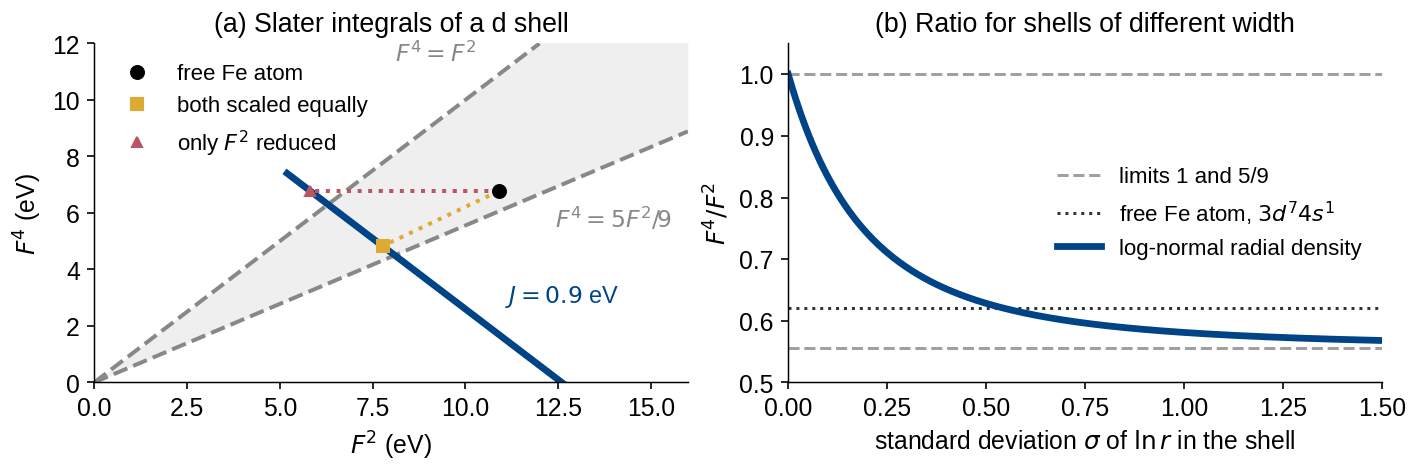

Start in panel (a) with two families of lines. Along a ray from the origin, the ratio of the Slater integrals $F^4/F^2$ is constant. Along a line parallel to the blue one, Hund's exchange $J=(F^2+F^4)/14$ is constant.

**Estimate the atom's $J$.** The black circle is the majority-spin 3d orbital of a free Fe atom, from Hartree–Fock. Add its two coordinates: about 17.7 eV. Dividing by 14 gives $J\approx1.26$ eV. The blue line's 0.9 eV, a rough value for bcc iron, is therefore about 71% of the bare one.

**Check it.** Slide down the yellow dotted line, which keeps the atomic ratio. Divide the square's $F^2$ by the circle's; you should recover that percentage. The triangle has the same $J$ but lies outside the grey band, where no unscreened Coulomb interaction can put it. So $J$ fixes the sum, while the split depends on how screening acts.

**Estimate the shell's width.** In panel (b), find where the blue curve meets the dotted atomic line and read $\sigma$ below it. Then $e^\sigma\approx1.7$: one standard deviation multiplies or divides the radius $r$ by this factor. It is the width of a log-normal shell with iron's ratio, since the real orbital has a different shape.